\paragraph{The line under comment.} Let $x$ be a principal axis of the permittivity of an insulating crystal with cell volume $V$. Then
\begin{equation}
k_{\rm static}=k_\infty+\sum_m\frac{S_m^2}{\varepsilon_0 V\omega_m^2},\qquad
S_m=\sum_{i\beta}\frac{e\,Z^*_{i,x\beta}\,u_{m,i\beta}}{\sqrt{M_i}} .
\label{result}
\end{equation}
Here $i$ runs over the atoms of one cell, $\beta$ over the Cartesian directions and $m$ over the optical zone-centre modes. $M_i$ is the mass of atom $i$, $e>0$ the elementary charge and $\omega_m$ the angular frequency of a transverse mode. SI units are used throughout.

\paragraph{At ``$k_\infty$''.} This is the relative permittivity with the nuclei held still and the electrons free to respond. $E$ denotes the macroscopic field along $x$, the one that a voltage across a uniform film fixes. Local fields at the atoms are already contained in $k_\infty$, in the Born charges and in the force constants, so no local-field factor enters (\ref{result}).

\paragraph{At ``$Z^*$''.} Let $x_{i\beta}$ be the displacement of atom $i$ from equilibrium, equal in all cells. Up to second order, the electric enthalpy per cell at fixed cell shape is
\begin{equation}
F=\frac12\sum_{i\beta,j\gamma}\Phi_{i\beta,j\gamma}x_{i\beta}x_{j\gamma}
-eE\sum_{i\beta}Z^*_{i,x\beta}x_{i\beta}-\frac{\varepsilon_0V}{2}(k_\infty-1)E^2 .
\label{enthalpy}
\end{equation}
A constant is dropped, and the crystal has no polarisation at $E=0$. Two readings of $Z^*$ follow from the one mixed term. From $P=-V^{-1}\partial F/\partial E$, the charge is the polarisation per displacement at zero field, multiplied by $V/e$. From $-\partial F/\partial x_{i\beta}$, it is the force per field on an undisplaced atom, divided by $e$. The same number therefore acts twice, once when the field pushes the atoms and once when the atoms polarise the crystal. That is why $S_m$ appears squared.

\paragraph{At ``normalised eigenvector''.} The $u_m$ are real eigenvectors of the mass-weighted matrix,
\begin{equation}
\sum_{j\gamma}\frac{\Phi_{i\beta,j\gamma}}{\sqrt{M_iM_j}}\,u_{m,j\gamma}=\omega_m^2u_{m,i\beta},\qquad
\sum_{i\beta}u_{m,i\beta}u_{n,i\beta}=\delta_{mn}.
\label{eigen}
\end{equation}
They are pure numbers. The atomic displacement pattern is $u_{m,i\beta}/\sqrt{M_i}$, which accounts for the root in $S_m$ and for its unit, charge over root mass. The sign of $u_m$ is free and drops out of $S_m^2$.

\paragraph{At ``transverse''.} The matrix $\Phi$ is taken at $E=0$. To see which phonons have its frequencies, consider a long wave with wavevector $\mathbf q$ and ionic polarisation $\mathbf P_{\rm ion}$, without free charge and without retardation. Then $\mathbf E$ is parallel to $\mathbf q$, and $\mathbf q\cdot\mathbf D=0$ reads
\begin{equation}
\varepsilon_0\,\mathbf q\cdot\mathbf k_\infty\mathbf E=-\mathbf q\cdot\mathbf P_{\rm ion}.
\end{equation}
For a transverse wave the right side vanishes. Since the tensor $\mathbf k_\infty$ is positive definite, $\mathbf E=0$ follows, and the wave oscillates with the frequencies of (\ref{eigen}).

\section*{First derivation: balance of forces}

\paragraph{The step to normal coordinates.} Write $x_{i\beta}=\sum_m u_{m,i\beta}Q_m/\sqrt{M_i}$. With (\ref{eigen}) the enthalpy (\ref{enthalpy}) separates:
\begin{equation}
F=\sum_m\left(\frac12\omega_m^2Q_m^2-S_mEQ_m\right)-\frac{\varepsilon_0V}{2}(k_\infty-1)E^2 .
\label{modes}
\end{equation}

\paragraph{The three modes left out.} The full set in (\ref{eigen}) contains three uniform translations with $\omega=0$, which would put a zero into a denominator. For a translation along $\beta$, $u_{i\beta}\propto\sqrt{M_i}$, hence $S\propto\sum_iZ^*_{i,x\beta}$. A rigid shift of a neutral crystal leaves its polarisation unchanged, so this sum is zero. The translations drop out of (\ref{modes}) altogether, and $m$ runs over the optical modes.

\paragraph{The minimum.} For $\omega_m^2>0$ the enthalpy has one minimum in each $Q_m$:
\begin{equation}
Q_m=\frac{S_mE}{\omega_m^2}.
\end{equation}
The polarisation there is
\begin{equation}
P=-\frac1V\frac{\partial F}{\partial E}=\varepsilon_0(k_\infty-1)E+\frac1V\sum_mS_mQ_m
=\left[\varepsilon_0(k_\infty-1)+\sum_m\frac{S_m^2}{V\omega_m^2}\right]E .
\end{equation}
With $k_{\rm static}=1+P/(\varepsilon_0E)$ this is (\ref{result}).

\paragraph{Where the masses went.} In the original coordinates the balance reads $\sum_{j\gamma}\Phi_{i\beta,j\gamma}x_{j\gamma}=eZ^*_{i,x\beta}E$ and contains no mass. The whole sum in (\ref{result}) is therefore independent of the masses. Replacing an isotope at fixed $\Phi$, $Z^*$, $V$ and $k_\infty$ leaves $k_{\rm static}$ where it was.

\section*{Second derivation: absorption and causality}

\paragraph{The oscillators.} This route uses no force balance. It counts the quanta that an alternating field delivers and obtains the static response from the absorption spectrum. Take $N$ cells moving in step and set $x_{i\beta}=\sum_mu_{m,i\beta}Q_m/\sqrt{NM_i}$, so that the kinetic energy is $\frac12\sum_m\dot Q_m^2$. The energy of $N$ cells then gives, for each optical mode,
\begin{equation}
H_m=\frac12\Pi_m^2+\frac12\omega_m^2Q_m^2-\sqrt N\,S_mQ_mE(t),
\end{equation}
with $\Pi_m$ the momentum conjugate to $Q_m$. Let $E(t)=E_0\cos\omega t$.

\paragraph{Why temperature cancels.} The coupling joins neighbouring levels, with
\begin{equation}
|\langle n+1|Q_m|n\rangle|^2=\frac{\hbar(n+1)}{2\omega_m}.
\end{equation}
Fermi's golden rule, for a weak field acting over many periods, gives the upward rate from level $n$:
\begin{equation}
W_{n\to n+1}=\frac{2\pi}{\hbar^2}\,\frac{NS_m^2E_0^2}{4}\,\frac{\hbar(n+1)}{2\omega_m}\,\delta(\omega-\omega_m).
\end{equation}
The downward rate has $n$ in place of $n+1$. For populations $w_n$ with sum 1, the net rate contains $\sum_nw_n[(n+1)-n]=1$, whatever the populations are. Each net transition takes up $\hbar\omega_m$, so the absorbed power is
\begin{equation}
\mathcal P_m=\frac{\pi}{4}NS_m^2E_0^2\,\delta(\omega-\omega_m).
\label{power}
\end{equation}

\paragraph{From power to permittivity.} Let $\chi=\chi'+i\chi''$ be the ionic part of the relative permittivity, with time factor $e^{-i\omega t}$. The ionic polarisation is then $\varepsilon_0E_0(\chi'\cos\omega t+\chi''\sin\omega t)$. The average of $E\,dP_{\rm ion}/dt$ over a period is $\frac12\varepsilon_0\omega\chi''E_0^2$ per volume. Multiplying by $NV$ and equating to the sum of (\ref{power}) over the modes yields, for $\omega>0$,
\begin{equation}
\chi''(\omega)=\sum_m\frac{\pi S_m^2}{2\varepsilon_0V\omega_m}\,\delta(\omega-\omega_m).
\label{absorption}
\end{equation}

\paragraph{From the spectrum to zero frequency.} The ionic response is linear and causal, vanishes at high frequency and is finite at $\omega=0$, because every optical $\omega_m$ is positive. Under these conditions the Kramers--Kronig relation gives
\begin{equation}
k_{\rm static}-k_\infty=\chi'(0)=\frac2\pi\int_0^\infty\frac{\chi''(\omega)}{\omega}\,d\omega .
\end{equation}
Inserting (\ref{absorption}) produces $\sum_mS_m^2/(\varepsilon_0V\omega_m^2)$, which is (\ref{result}). One factor $1/\omega_m$ comes from the absorption strength and the other from the Kramers--Kronig weight.

\paragraph{If the lines have width.} Replace a sharp line by that of a damped oscillator with damping rate $\Gamma$,
\begin{equation}
\chi_m(\omega)=\frac{S_m^2}{\varepsilon_0V}\,\frac{1}{\omega_m^2-\omega^2-i\Gamma\omega}.
\end{equation}
With $y=\omega/\omega_m$ and $g=\Gamma/\omega_m$, the integral of $\chi_m''/\omega$ is $S_m^2/(\varepsilon_0V\omega_m^2)$ times
\begin{equation}
\int_0^\infty\frac{g\,dy}{(1-y^2)^2+g^2y^2}=\int_0^1\frac{g(1+y^2)\,dy}{(1-y^2)^2+g^2y^2}
=\int_{-\infty}^0\frac{g\,dt}{t^2+g^2}=\frac\pi2 .
\end{equation}
The first step maps $y>1$ to $1/y$; the second sets $t=y-1/y$. The static value does not depend on $\Gamma$.

\section*{What each route assumes}

\paragraph{Common ground.} Both routes use the quadratic form (\ref{enthalpy}): harmonic forces, constant Born charges, a weak field, positive optical $\omega_m^2$ and a fixed cell shape. If the crystal has inversion symmetry, its piezoelectric tensor vanishes. A free cell shape then adds nothing to the linear response, and (\ref{result}) holds for the stress-free crystal as well.

\paragraph{The first route alone.} It assumes that the atoms rest at the minimum of the enthalpy in a constant field. It needs neither quantum levels nor a temperature, and masses enter it as a device for separating the modes.

\paragraph{The second route alone.} It assumes quantised oscillators, populations without coherence between levels, the golden rule, and causality with the stated behaviour at zero and high frequency. It also assumes that the electrons follow the nuclei without delay, so that $k_\infty$ is constant over the lattice frequencies. It does not assume that the atoms find a new equilibrium.

\section*{Comments on use in the basal plane}

\paragraph{Degenerate partners.} In a tetragonal crystal a basal-plane polar mode has a partner at the same frequency, and any rotation of the pair is an equally good choice of eigenvectors. If the pair has strengths $S_1,S_2$ along $x$, a rotation by $\theta$ gives $S_1\cos\theta+S_2\sin\theta$ and $-S_1\sin\theta+S_2\cos\theta$. The sum of squares is unchanged. Both partners belong in (\ref{result}); with one of them polarised along $y$, its term for a field along $x$ is zero.

\paragraph{A model cell.} Take a model of the tetragonal ZrO$_2$ kind: two cations of mass 91.224 amu and four anions of mass 15.999 amu, the anions forming pairs A and B. A field along $x$ is assumed to move the two cations together and each pair as a unit, with displacements $x_C,x_A,x_B$. The assumed charges are $-$3.5 per A anion and $-$2.5 per B anion; neutrality of the rigid shift then gives 6.0 per cation. The assumed elastic energy per cell is
\begin{equation}
\frac{f_A}2(x_C-x_A)^2+\frac{f_B}2(x_C-x_B)^2+\frac{f_{AB}}2(x_A-x_B)^2,
\end{equation}
with $f_A=$ 60 N/m, $f_B=$ 300 N/m and $f_{AB}=$ 20 N/m. Further assumed values are $V=$ 70 \AA$^3$ and $k_\infty=$ 5. Diagonalising (\ref{eigen}) for the three coordinates leaves two optical modes:

\begin{center}
\begin{tabular}{lccc}
mode & $\omega_m/2\pi c$ (cm$^{-1}$) & $|S_m|$ ($e/\sqrt{\rm amu}$) & term in (\ref{result})\\
soft & 220 & 1.36 & 26.9\\
hard & 444 & 1.11 & 4.42
\end{tabular}
\end{center}

The model's basal-plane permittivity is $k_{\rm static}=$ 36.4.

\paragraph{The same number without modes.} A rigid shift costs nothing, so set $x_C=0$ and solve the two remaining force balances. With $Z_A,Z_B$ the magnitudes of the anion charges,
\begin{equation}
k_{\rm static}-k_\infty=\frac{4e^2}{\varepsilon_0V}\,
\frac{Z_A^2(f_B+f_{AB})+2Z_AZ_Bf_{AB}+Z_B^2(f_A+f_{AB})}{f_Af_B+f_Af_{AB}+f_Bf_{AB}} .
\end{equation}
This gives 31.4, the sum of the two terms in the table, and shows the absence of masses.

\paragraph{At ``soft modes dominate''.} Two factors decide a term: $S_m^2$ and $1/\omega_m^2$. In the model the soft mode exceeds the hard one by a factor 1.50 in $S_m^2$ and by 4.05 in $1/\omega_m^2$. It supplies a fraction 0.859 of the ionic part, and its low frequency contributes more to that lead than its strength does. A low frequency with $S_m=0$ contributes nothing.

The step ``soft modes dominate'' is illustrated by plotting the model's $k_{\rm static}$ and its two mode terms against the spring constant $f_A$, with $f_B=$ 300 N/m, $f_{AB}=$ 20 N/m and the masses, charges, $V$ and $k_\infty$ of the model cell held fixed. As $f_A$ is lowered, the soft term rises steeply while the hard term hardly changes. The growth of $k_{\rm static}$ therefore comes almost entirely from the soft mode.

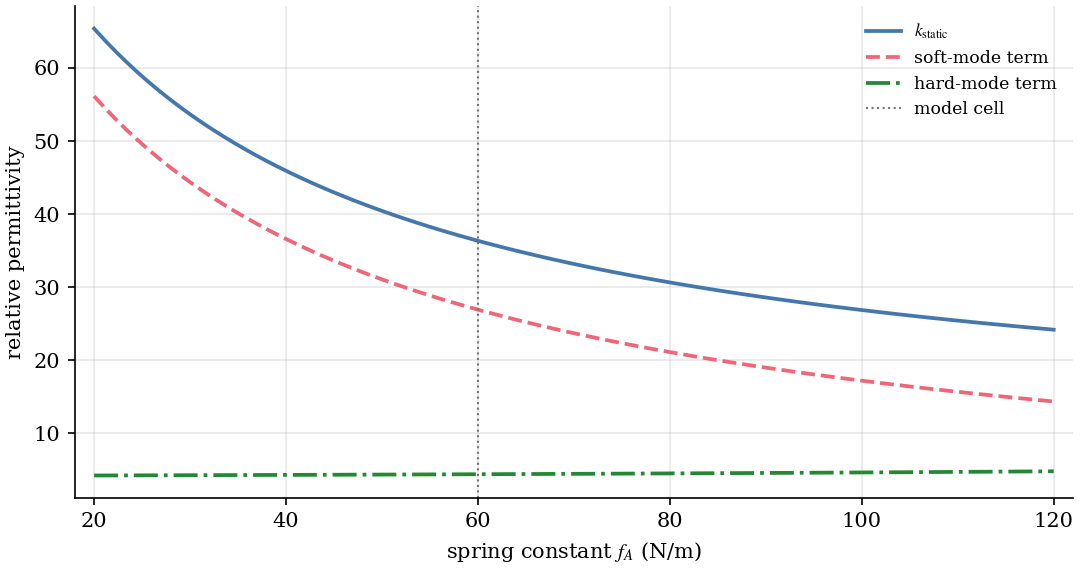

\paragraph{A trap in the capacitor.} In a film between plates the polarisation points along the normal, which suggests longitudinal frequencies. Those belong to $D=0$, where $E=-\sum_nS_nQ_n/(\varepsilon_0k_\infty V)$. The equation of motion $\ddot Q_m=-\omega_m^2Q_m+S_mE$ then has the matrix
\begin{equation}
L_{mn}=\omega_m^2\delta_{mn}+\frac{S_mS_n}{\varepsilon_0k_\infty V}.
\end{equation}
Its eigenvalues are the squares of the longitudinal frequencies $\omega_{L,m}$, and the matrix determinant lemma gives
\begin{equation}
\prod_m\frac{\omega_{L,m}^2}{\omega_m^2}=1+\sum_m\frac{S_m^2}{\varepsilon_0k_\infty V\omega_m^2}=\frac{k_{\rm static}}{k_\infty}.
\end{equation}
If the eigenvectors and frequencies of $L$ were put into (\ref{result}), the Sherman--Morrison formula shows that the outcome would be
\begin{equation}
k_{\rm wrong}=k_\infty\left(2-\frac{k_\infty}{k_{\rm static}}\right)<2k_\infty .
\end{equation}
For the model this is 9.31 instead of 36.4. A fixed voltage sets $E$, so the transverse frequencies belong in the sum for either orientation of the film.